\section*{Switching resistance and capacitance of a carbon-nanotube ring}

\subsection*{Problem}

A ring oscillator consists of $N=11$ identical CMOS inverters built from carbon-nanotube transistors. It runs at the supply voltage $V_{DD}=1.0\,\mathrm{V}$. The data are:
\begin{itemize}
\item oscillation frequency $f=2.5\,\mathrm{GHz}$;
\item average supply current during oscillation $I_{\mathrm{tot}}=60\,\mathrm{\mu A}$;
\item supply current with the loop opened and its input held at a logic level $I_{\mathrm{stat}}=4\,\mathrm{\mu A}$.
\end{itemize}

Take these premises. One transition circulates in the ring, and every node swings fully between $0$ and $V_{DD}$. The static current is the same in every stage and in both logic states, and it also flows during oscillation.

\begin{enumerate}
\item[(a)] Find the propagation delay $t_p$ and the switching capacitance $C$ per stage.
\item[(b)] Find the switching resistance $R$, defined by $t_p=RC$.
\item[(c)] A second ring has $31$ of the same stages at the same supply voltage. Predict its frequency and its total supply current.
\end{enumerate}

\subsection*{Conventions}

A stage delay runs from the moment the input crosses $V_{DD}/2$ to the moment the output crosses $V_{DD}/2$. It is $t_{pHL}$ for a falling output and $t_{pLH}$ for a rising one, and
\begin{equation}
t_p=\frac{t_{pHL}+t_{pLH}}{2}.
\end{equation}
Let $q$ be the charge that one stage draws from the supply per period, beyond its static current. The switching capacitance is defined as
\begin{equation}
C=\frac{q}{V_{DD}}.
\end{equation}
Charge that passes straight from supply to ground during a transition is therefore counted in $C$.

If the dynamic charge goes entirely into a linear capacitor between output and ground, $C$ is that capacitor. The rising output takes $\int_0^{V_{DD}}C\,dv=CV_{DD}$ from the supply, and the falling output sends this charge to ground.

\subsection*{Step 1: from frequency to delay}

\textbf{Predict first.} A transition leaves a node and travels once around the ring. Is the period over when it returns?

It is not. The number of stages is odd, so one trip inverts the level of the node. A second trip restores it. During the two trips each stage output falls once and rises once, so the period is
\begin{equation}
T=N\,(t_{pHL}+t_{pLH})=2Nt_p .
\end{equation}
With $f=1/T$,
\begin{equation}
t_p=\frac{1}{2Nf}
=\frac{1}{2\times 11\times 2.5\,\mathrm{GHz}}
=18.2\,\mathrm{ps}.
\end{equation}

\subsection*{Step 2: from current to capacitance}

\textbf{Predict first.} Which current belongs in the charge balance: the total current, or the total minus the static part?

The charge $q$ excludes the static current, so the static part has to be subtracted:
\begin{equation}
I_{\mathrm{dyn}}=I_{\mathrm{tot}}-I_{\mathrm{stat}}
=(60-4)\,\mathrm{\mu A}
=56\,\mathrm{\mu A}.
\end{equation}
In one period the $N$ stages together draw the dynamic charge $Nq=NCV_{DD}$. Average current is charge per period divided by the period:
\begin{equation}
I_{\mathrm{dyn}}=\frac{NCV_{DD}}{T}=NCV_{DD}f .
\end{equation}
Solving for the capacitance gives
\begin{equation}
C=\frac{I_{\mathrm{dyn}}}{NV_{DD}f}
=\frac{56\,\mathrm{\mu A}}{11\times 1.0\,\mathrm{V}\times 2.5\,\mathrm{GHz}}
=2.04\,\mathrm{fF}.
\end{equation}
The units agree: $\mathrm{\mu A/(V\,GHz)}=10^{-15}\,\mathrm{A\,s/V}=\mathrm{fF}$. This completes part (a).

\subsection*{Step 3: from delay and capacitance to resistance}

\textbf{Predict first.} Both $t_p$ and $C$ contain $1/(Nf)$. What remains of $N$ and $f$ in their ratio?

Both cancel:
\begin{equation}
R=\frac{t_p}{C}
=\frac{1}{2Nf}\,\frac{NV_{DD}f}{I_{\mathrm{dyn}}}
=\frac{V_{DD}}{2I_{\mathrm{dyn}}}.
\end{equation}
With the numbers, and $1\,\mathrm{V/\mu A}=10^3\,\mathrm{k\Omega}$,
\begin{equation}
R=\frac{1.0\,\mathrm{V}}{2\times 56\,\mathrm{\mu A}}
=8.93\,\mathrm{k\Omega}.
\end{equation}
This answers part (b).

\subsection*{Step 4: a ring of another length}

\textbf{Predict first.} The second ring has more stages. Does its dynamic current rise, fall or stay the same?

Insert $f=1/(2Nt_p)$ into the current balance:
\begin{equation}
I_{\mathrm{dyn}}=\frac{NCV_{DD}}{2Nt_p}=\frac{CV_{DD}}{2t_p}.
\end{equation}
The dynamic current stays the same. A longer ring has more stages, but each of them switches less often in the same proportion. Hence $R=V_{DD}/(2I_{\mathrm{dyn}})$ is independent of $N$ in two senses: the formula does not contain $N$, and the current in it does not change with $N$ for identical stages.

Let $N_2=31$ be the number of stages in the second ring. Its frequency is
\begin{equation}
f_2=\frac{1}{2N_2RC}
=\frac{1}{2\times 31\times 18.2\,\mathrm{ps}}
=0.887\,\mathrm{GHz}.
\end{equation}
The static current is proportional to the number of stages, so the total becomes
\begin{equation}
I_{\mathrm{tot},2}=I_{\mathrm{dyn}}+\frac{N_2}{N}I_{\mathrm{stat}}
=56\,\mathrm{\mu A}+\frac{31}{11}\times 4\,\mathrm{\mu A}
=67.3\,\mathrm{\mu A}.
\end{equation}
This answers part (c).

\subsection*{Step 5: a check that cannot find one error}

\textbf{Predict first.} Suppose $I_{\mathrm{tot}}$ had been used in place of $I_{\mathrm{dyn}}$. Would the product of the resulting resistance and capacitance reveal the mistake?

Call the mistaken values $R'$ and $C'$. Their product is
\begin{equation}
R'C'=\frac{V_{DD}}{2I_{\mathrm{tot}}}\,
\frac{I_{\mathrm{tot}}}{NV_{DD}f}
=\frac{1}{2Nf}=t_p .
\end{equation}
The current cancels, so the product gives the right delay for any current. The separate values are wrong: $C'$ is too large by the factor $I_{\mathrm{tot}}/I_{\mathrm{dyn}}=1.07$, and $R'$ is too small by the same factor. Agreement of $RC$ with $t_p$ therefore tests the arithmetic, but not the subtraction of the static current.

\subsection*{Step 6: which resistor is this?}

The definition $t_p=RC$ has no numerical prefactor. Compare it with a model stage in which a step at the input connects a linear resistor $R_s$ to a linear output capacitor $C$, with the same $R_s$ for both directions.

\textbf{Predict first.} Is $R_s$ larger or smaller than $R$?

For a falling output,
\begin{equation}
v(t)=V_{DD}\,e^{-t/(R_sC)} .
\end{equation}
Setting $v(t_p)=V_{DD}/2$ gives $t_p=R_sC\ln 2$. The rising output, $V_{DD}\bigl(1-e^{-t/(R_sC)}\bigr)$, gives the same delay. Equating it to $RC$ yields
\begin{equation}
R_s=\frac{R}{\ln 2}
=\frac{8.93\,\mathrm{k\Omega}}{\ln 2}
=12.9\,\mathrm{k\Omega}.
\end{equation}
Since $\ln 2<1$, $R_s$ is the larger one. A quoted switching resistance thus needs its delay definition beside it.

Step 6 is illustrated by the falling output of the model stage, plotted for the resistors $R_s$ and $R$ with $V_{DD}=1.0\,\mathrm{V}$ and $C=2.04\,\mathrm{fF}$ held fixed. With $R_s$ the output crosses $V_{DD}/2$ exactly at $t_p=18.2\,\mathrm{ps}$, whereas with $R$ it crosses too early, at 12.6 ps.

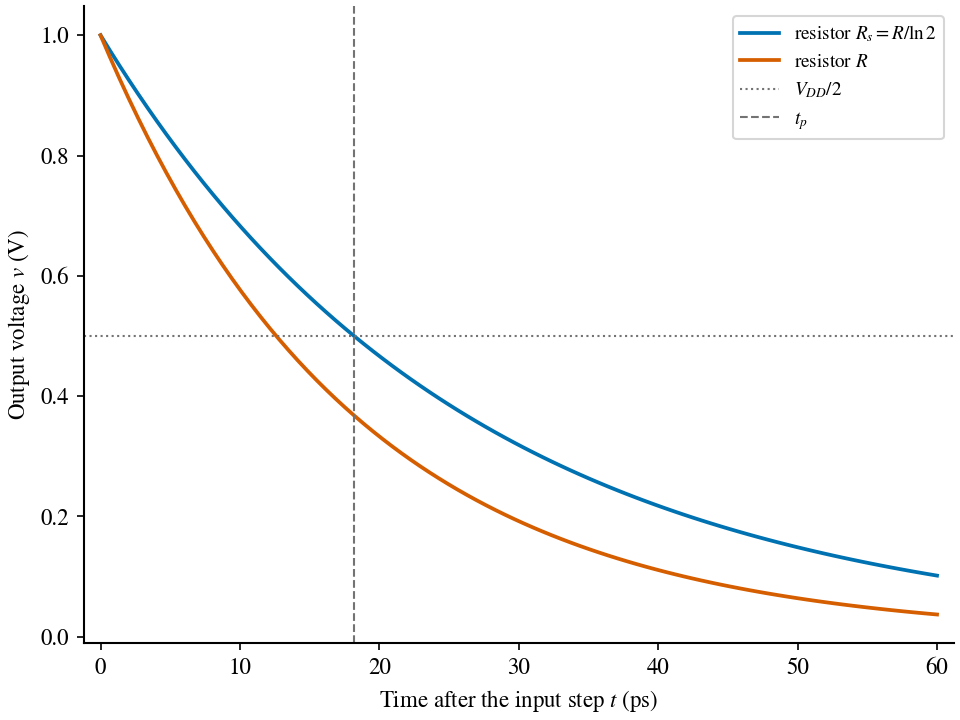

\subsection*{Answers}

\begin{itemize}
\item[(a)] $t_p=18.2\,\mathrm{ps}$ and $C=2.04\,\mathrm{fF}$ per stage.
\item[(b)] $R=8.93\,\mathrm{k\Omega}$, with the convention $t_p=RC$.
\item[(c)] $f_2=0.887\,\mathrm{GHz}$ and $I_{\mathrm{tot},2}=67.3\,\mathrm{\mu A}$.
\end{itemize}